1. On the array and the unit of length

Premise A fixes the geometry. The circuit has N = 4^L gates, where L is a whole number of at least 1. The gates are points at the centres of the cells of a square grid of 2^L by 2^L cells, and the grid spacing, the gate pitch, is the unit of length. Every wire has two ends. An internal wire joins two different gates, and its length is the Manhattan distance |Δx| + |Δy| between them, the length of a shortest route along the grid directions. An external wire has one end on a gate and the other outside the circuit. The quantity sought is the mean length R of the internal wires. External wires take part in the counting of terminals below, but they are left out of the mean.

2. On the word "hierarchical"

Cut the square into four equal squares, cut each of these into four, and continue down to single gates. A block of level k is one of the resulting squares of side λ = 2^k. It holds 4^k gates, and there are N/4^k such blocks. A block of level 0 is a gate, and the block of level L is the whole circuit. The four blocks of level k that make up one block of level k + 1 are called siblings, and the larger block is their parent.

Two different gates lie in different blocks at level 0 and in the same block at level L. Once they share a block, they share every block above it. There is therefore a single k, between 0 and L − 1, at which they lie in two different siblings. This k is called the level of the pair, and of any wire that joins the pair. The levels sort the internal wires into L classes without omission or overlap, so R follows from the number of wires in each class and the mean length in each class.

3. On what Rent's rule is asked to say

A terminal of a block is a wire with one end inside the block and the other outside it. Premise B is Rent's rule for the blocks just defined: the mean number of terminals of a block of level k is

T(k) = t·(4^k)^p, for k = 0, 1, …, L, (1)

with the same t > 0 and the same Rent exponent p at every level, and with 0 < p < 1. Setting k = 0 shows that t is the mean number of wire ends on a gate. Setting k = L shows that the circuit has on average t·N^p external wires. The premise is a statement about the circuit together with its placement, since the placement decides which gates share a block.

The right side of (1) need not be a whole number, so means are taken over an ensemble of circuits. By convention, R is the mean total length of the internal wires divided by their mean number.

4. On the word "random"

Rent's rule counts the wires that leave a block and does not say where in the block they start. Premise C supplies this: a wire of level k joins any of the gate pairs of level k with equal probability.

A gate has 3·4^k partners of level k, namely the gates of the three siblings of its own block, so the circuit has (3/2)·N·4^k pairs of that level. Any two siblings account for the same number λ⁴ of these pairs. Two consequences follow. The six ways of choosing two of the four siblings are equally likely. Once the two siblings are chosen, the two ends of the wire are independent, and each is uniformly distributed over the gates of its block.

5. On passing from terminals to wires

Add up the terminals of all blocks of level k. With the abbreviation q = 4^(p−1), which lies between 1/4 and 1, the mean of this sum is

S(k) = (N/4^k)·T(k) = t·N·q^k. (2)

Now consider what one wire contributes to S(k). An internal wire of level j has its ends in two different blocks of level k when k ≤ j. It is then a terminal of both and contributes 2. When k > j it lies inside one block and contributes 0. An external wire is a terminal of one block at each level and contributes 1 for every k. In the difference S(k) − S(k+1) the external wires cancel, so do the internal wires whose level differs from k, and each wire of level k leaves 2. The mean number of wires of level k is therefore

n(k) = [S(k) − S(k+1)]/2 = (t·N/2)·(1 − q)·q^k. (3)

The sum over k from 0 to L − 1 telescopes, and the mean number of internal wires is

W = [S(0) − S(L)]/2 = (t/2)·(N − N^p). (4)

Written as 2W + t·N^p = t·N, this says that each wire end on a gate belongs either to an internal wire or to an external one. Equation (3) also gives the reason for requiring p < 1. At p = 1 there would be no internal wires to average over, and for p > 1 their number would be negative.

6. On whether the premises can hold together

An ensemble that satisfies them can be written down. Give each gate pair of level k a Poisson-distributed number of wires with mean

μ(k) = (t/3)·(1 − q)·(q/4)^k,

and give each gate a Poisson-distributed number of external wires with mean t·q^L. All pairs of one level are treated alike, so premise C holds. A gate carries on average 3·4^k·μ(k) = t·(1 − q)·q^k wires of level k, and hence t·(q^k − q^L) internal wires of level k or higher. These wires and the external ones are the wires that leave its block of level k. Multiplying by the 4^k gates of the block gives 4^k·t·q^k = t·(4^k)^p terminals, which is premise B.

7. On two siblings that lie side by side

Take two blocks of side λ that share a vertical edge. Number the columns of the left block from 1 to λ and those of the right block from λ + 1 to 2λ. Every column of the right block lies to the right of every column of the left block, so the absolute value in |Δx| can be dropped. The mean of |Δx| is then the difference of the two mean column numbers, which is λ.

The rows need a separate count, because both blocks occupy the same rows and Δy takes both signs. Of the λ² ordered pairs of rows, 2(λ − d) differ by d, for d = 1, …, λ − 1. With Σd = λ(λ − 1)/2 and Σd² = (λ − 1)λ(2λ − 1)/6 over this range,

Σ 2d(λ − d) = λ²(λ − 1) − λ(λ − 1)(2λ − 1)/3 = λ(λ² − 1)/3.

Division by λ² gives the mean separation of two independent, uniformly chosen rows out of λ:

⟨|Δy|⟩ = (λ² − 1)/(3λ). (5)

The mean length of a wire between side-by-side siblings is λ plus this amount, or 4λ/3 − 1/(3λ). For λ > 1 it exceeds the distance λ between the block centres, and (5) is the excess. Exchanging x and y gives the same mean for siblings that share a horizontal edge.

8. On the origin of the factor 14/9

Two siblings that touch at a corner share neither rows nor columns. The absolute values can be dropped in both directions, and the mean length is λ + λ = 2λ. Of the six pairs of siblings, four share an edge and two share a corner. By premise C the six have equal weight, so the mean length of a wire of level k is

r(k) = [4·(4λ/3 − 1/(3λ)) + 2·2λ]/6 = 14λ/9 − 2/(9λ), with λ = 2^k. (6)

At k = 0 this gives 4/3, which is the mean over the four sides, of length 1, and the two diagonals, of Manhattan length 2, of a square of four gates. At k = 1 it gives 3. Both terms of (6), taken with their signs, increase with λ, so r(k) increases with k.

9. On carrying out the sum

The mean over all internal wires weights each r(k) with n(k). The factor (t·N/2)·(1 − q) of (3) is common to numerator and denominator, which leaves

R = Σ q^k·r(k) / Σ q^k, (7)

with both sums running from k = 0 to L − 1. Thus R is independent of t. Define the geometric sum G(x) = 1 + x + … + x^(L−1). It equals (x^L − 1)/(x − 1) for x ≠ 1 and equals L for x = 1. The term of (6) proportional to 2^k turns q^k into (2q)^k, and the term proportional to 2^(−k) turns it into (q/2)^k. Hence

R = [14·G(2q) − 2·G(q/2)] / [9·G(q)]. (8)

To bring in N, use 2^L = N^(1/2) and q^L = N^(p−1). For p ≠ 1/2 the three sums are

G(2q) = (N^(p−1/2) − 1)/(2q − 1),
G(q/2) = 2·(1 − N^(p−3/2))/(2 − q),
G(q) = (1 − N^(p−1))/(1 − q).

Inserting them in (8) and multiplying numerator and denominator by (1 − q)/9 gives Donath's formula,

R = [C·(N^(p−1/2) − 1) − E·(1 − N^(p−3/2))] / (1 − N^(p−1)), (9)

in which the two constants depend on p through q:

C = (14/9)·(1 − q)/(2q − 1), E = (4/9)·(1 − q)/(2 − q).

The constant E is positive throughout 0 < p < 1, while C has the sign of p − 1/2.

10. On why the threshold lies at one half

Both q and q/2 are below 1, so G(q) and G(q/2) tend to finite limits as L grows. Any unbounded growth of R must come from G(2q). Its ratio 2q = 4^(p−1/2) is the product of two factors: on going up one level, the number of wires is multiplied by q and the block side is multiplied by 2. The loss in number and the gain in length balance at 2q = 1, that is, at p = 1/2.

The same ratio can be read from (1). A block of side λ has t·λ^(2p) terminals and a perimeter 4λ, so its terminals per unit perimeter number (t/4)·λ^(2p−1) = (t/4)·(2q)^k. This density rises with block size for p > 1/2, stays constant for p = 1/2 and falls for p < 1/2.

11. On the three limits

For 1/2 < p < 1, divide (9) by N^(p−1/2) and let N grow at fixed p. The denominator tends to 1, and every term of the numerator except the first tends to 0. Therefore

R/N^(p−1/2) → C. (10)

For p = 1/2, return to (8) with q = 1/2. The three sums become G(1) = L, G(1/4) = (4/3)·(1 − 1/N) and G(1/2) = 2·(1 − N^(−1/2)). Since L = log₄N,

R = [(7/9)·log₄N − (4/27)·(1 − 1/N)] / (1 − N^(−1/2)). (11)

Because N^(−1/2)·log₄N tends to 0, the difference between R and (7/9)·log₄N − 4/27 tends to 0. The logarithm is the number of levels: the leading term of (6) gives the same total length at each level, and in the limit each fourfold increase of N adds 7/9 of a pitch to R.

For 0 < p < 1/2, all three powers of N in (9) tend to 0, and R tends to −C − E. Over the common denominator 9·(1 − 2q)·(2 − q), the numerator of this limit is (1 − q)·[14·(2 − q) − 4·(1 − 2q)] = 6·(1 − q)·(4 − q). Hence

R → R∞ = (2/3)·(1 − q)·(4 − q)/[(1 − 2q)·(2 − q)]. (12)

Equations (10) to (12) are the result. Under premises A, B and C, the mean wire length in gate pitches grows as N^(p−1/2) for 1/2 < p < 1, grows as log N for p = 1/2, and saturates for 0 < p < 1/2.

On logarithmic axes the curves of R against N straighten towards the slope p − 1/2 for p = 3/4 and p = 0.65, whereas the curve for p = 1/2 rises ever more slowly and the curve for p = 1/4 levels off at R∞. All four start from R = 4/3 at N = 4 and are drawn from (9) and (11), with N treated as continuous between the powers of 4. The straight line C·N^(p−1/2) for p = 0.65 lies above its curve, which closes in on it only over many decades of N.

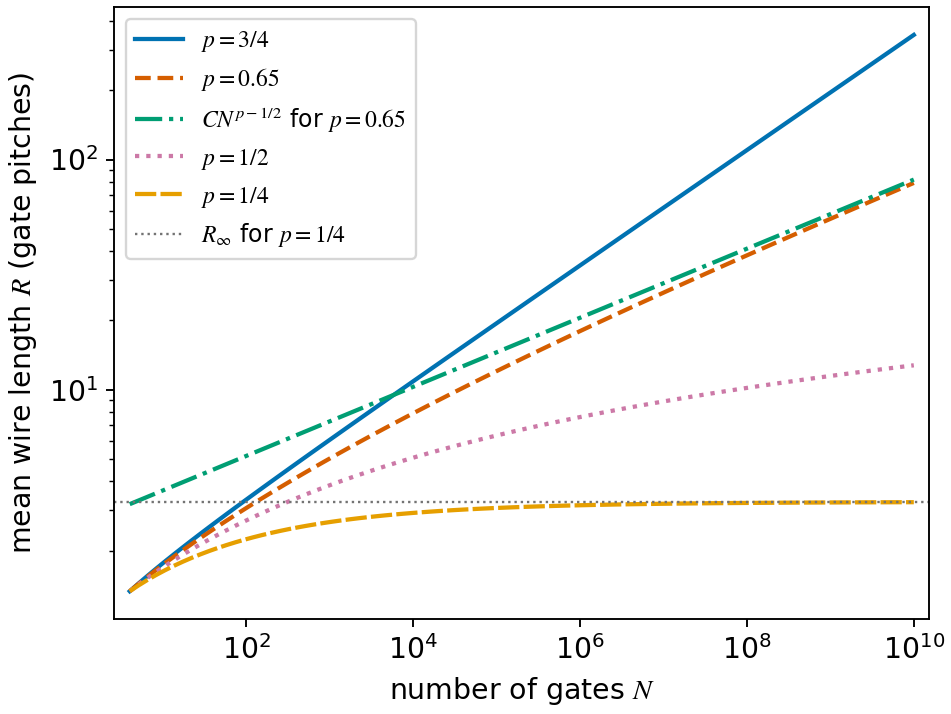

12. On the direction of saturation

Going from L to L + 1 levels at fixed p leaves the existing terms of (7) unchanged and adds one term to each sum. The new R is therefore a weighted mean of the old R and of r(L), with positive weights G(q) and q^L. The old R is an average of r(0), …, r(L−1), each of which is smaller than r(L). So R increases with every added level, for every p in the range. For p < 1/2 the limit R∞ is approached from below and is an upper bound for circuits of every size.

13. On the pole of C

The constant C diverges as p approaches 1/2, but R does not. Equation (8) is a ratio of polynomials in q with a positive denominator, so at fixed N it is continuous in p. With ε = p − 1/2,

G(2q) = (N^ε − 1)/(4^ε − 1),

and by l'Hôpital's rule this tends to ln N/ln 4 = L as ε tends to 0. The zero of N^ε − 1 cancels the pole of C, and (9) passes into (11).

The expansion N^ε − 1 = ε·ln N + (ε·ln N)²/2 + … identifies the product ε·ln N as the quantity that separates the regimes at finite N. While its magnitude is small compared with 1, the numerator of G(2q) is proportional to ln N to first order, whichever sign ε has. For ε > 0, the 1 that is subtracted from N^ε is less than a chosen fraction δ of N^ε when N > δ^(−1/ε). The size needed to reach the power law thus grows without bound as p falls towards 1/2.

14. On using the leading term at finite N

For p > 1/2, call C·N^ε the leading term. Dividing (9) by it and subtracting 1 gives the relative deviation

R/(C·N^ε) − 1 = [(N^(p−1) − N^(−ε)) − (E/C)·(N^(−ε) − 1/N)] / (1 − N^(p−1)). (13)

Take N > 1, so that the denominator is positive. The difference N^(−ε) − 1/N is positive because ε < 1, and E/C is positive. The difference N^(p−1) − N^(−ε) is negative or zero when p − 1 ≤ 1/2 − p, that is, when p ≤ 3/4. For 1/2 < p ≤ 3/4 the leading term therefore overestimates R at every size. For 3/4 < p < 1 the positive term N^(p−1) decays most slowly, and the leading term underestimates R once N is large enough.

15. On a check that does without Rent's rule

Let a wire join any two different gates with equal probability, and call this an unstructured placement. Applying (5) with λ = √N to both directions gives a mean distance 2(N − 1)/(3√N) over all N² ordered pairs of gates. The N coincident pairs contribute no length, so removing them multiplies the mean by N/(N − 1) and gives 2√N/3.

The same mean must follow from (8) if the weight q^k is replaced by 4^k, since the number of gate pairs of level k is proportional to 4^k. The sums are then G(8) = (N^(3/2) − 1)/7, G(2) = √N − 1 and G(4) = (N − 1)/3. Equation (8) gives 2·(N^(3/2) − √N)/[3(N − 1)] = 2√N/3, in agreement with the direct count. For p > 1/2 the ratio of the hierarchical mean to the unstructured one behaves at large N as (3C/2)·N^(p−1), which tends to 0.

16. On how much rests on premise C

A wire of level k lies inside a parent of side 2λ, so its length is at most 2(2λ − 1), which is less than 4·2^k. The counts (3) were obtained from premises A and B. These two premises therefore give

R < 4·G(2q)/G(q) ≤ 4·G(2q),

however the wire ends are distributed within the blocks. For a lower bound, suppose that the mean length at level k is at least c·2^k, with a constant c > 0 that is independent of k and N. Since G(q) < 1/(1 − q), it follows that R > c·(1 − q)·G(2q). Premise C provides such a constant, because (6) gives r(k) ≥ (4/3)·2^k.

Any other rule for the wire ends that provides such a constant keeps R between two fixed multiples of G(2q). It yields the same power law, logarithmic growth or boundedness, with constants of its own. The straight-line distance lies between 1/√2 times the Manhattan distance and the Manhattan distance itself, so the three regimes also hold for straight-line lengths.

17. On the mean and the typical wire

By (3), the fraction of internal wires with a level below m is (1 − q^m)/(1 − q^L) for 1 ≤ m ≤ L, and this exceeds 1 − q^m. These wires lie inside blocks of side 2^m and are at most 2(2^m − 1) pitches long. Choosing m so that q^m ≤ 1/2 bounds the median length independently of N, even when the mean grows without limit.

For p > 1/2 the growth comes from the top of the hierarchy. The total length at level k is proportional to 14·(2q)^k − 2·(q/2)^k, and the second term has a bounded sum. The share of the length held by the highest m levels therefore has the same limit as [(2q)^L − (2q)^(L−m)]/[(2q)^L − 1], namely 1 − (2q)^(−m). Their share of the number of wires is (q^(L−m) − q^L)/(1 − q^L), which tends to 0. A vanishing fraction of the wires thus holds a finite fraction of the length.

18. On the demand for wiring layers

The internal wire length per gate is Λ = W·R/N. By (4), W/N = (t/2)·(1 − N^(p−1)), which cancels the denominator of (9). For p ≠ 1/2,

Λ = (t/2)·[C·(N^(p−1/2) − 1) − E·(1 − N^(p−3/2))]. (14)

Add premise D: the wires run in M layers above the array, and each layer offers s usable parallel tracks per gate pitch. One layer then offers a track length s over each of the N cells. For the supply M·s·N to cover the mean demand Λ·N, it is necessary that

M ≥ Λ/s. (15)

For p < 1/2 the right side is bounded at fixed t and s. For p > 1/2 it grows as N^(p−1/2), so a fixed number of layers sets a largest admissible N. If instead M and the physical spacing of the tracks are held fixed, s is proportional to the physical gate pitch. Then (15) forces that pitch to grow at least as fast as N^(p−1/2), and the area of the array, which is N times the square of the pitch, at least as fast as N^(2p).

19. On the numbers for random logic

Take model random logic that obeys premises A to D, with p = 0.65 and N from 10⁴ to 10⁸ gates. Then ε = 0.15, q = 0.616, 2q = 1.23, C = 2.59 and E = 0.123. The ends of this range are not powers of 4, so by convention (9) and (14) are used as interpolations between complete hierarchies. Lengths are in gate pitches.

N = 1 × 10⁴: R = 7.90, leading term 10.3, unstructured placement 66.7
N = 1 × 10⁵: R = 12.1, leading term 14.5, unstructured placement 211
N = 1 × 10⁶: R = 18.0, leading term 20.6, unstructured placement 667
N = 1 × 10⁷: R = 26.4, leading term 29.0, unstructured placement 2110
N = 1 × 10⁸: R = 38.4, leading term 41.0, unstructured placement 6670

The first value of R lies between 6.66 and 8.67, the values for the complete hierarchies L = 6 and L = 7. The last lies between 36.0 and 44.9, the values for L = 13 and L = 14.

As (13) requires for this p, the leading term is too large, by 30.3 % of R at the lower end and by 6.91 % at the upper end. Because this excess shrinks, R grows across the range by a factor of 4.85, more than the factor 3.98 of the pure power law. The slope of ln R against ln N between the two ends is accordingly 0.171, above the limiting exponent 0.15.

The largest complete hierarchy in the range has L = 13 and 6.71 × 10⁷ gates. Its levels 0 and 1 hold 62.2 % of the internal wires but 3.40 % of their length, so its median wire is at most 6 pitches long, against a mean of 36.0. Its four highest levels hold 1.09 % of the wires and 60.7 % of the length.

With an assumed t = 4 wire ends per gate and an assumed s = 10 usable tracks per gate pitch in each layer, (14) gives 15.2 pitches of wire per gate at the lower end and 76.6 at the upper end. By (15) the model needs at least 2 wiring layers at 10⁴ gates and at least 8 at 10⁸ gates.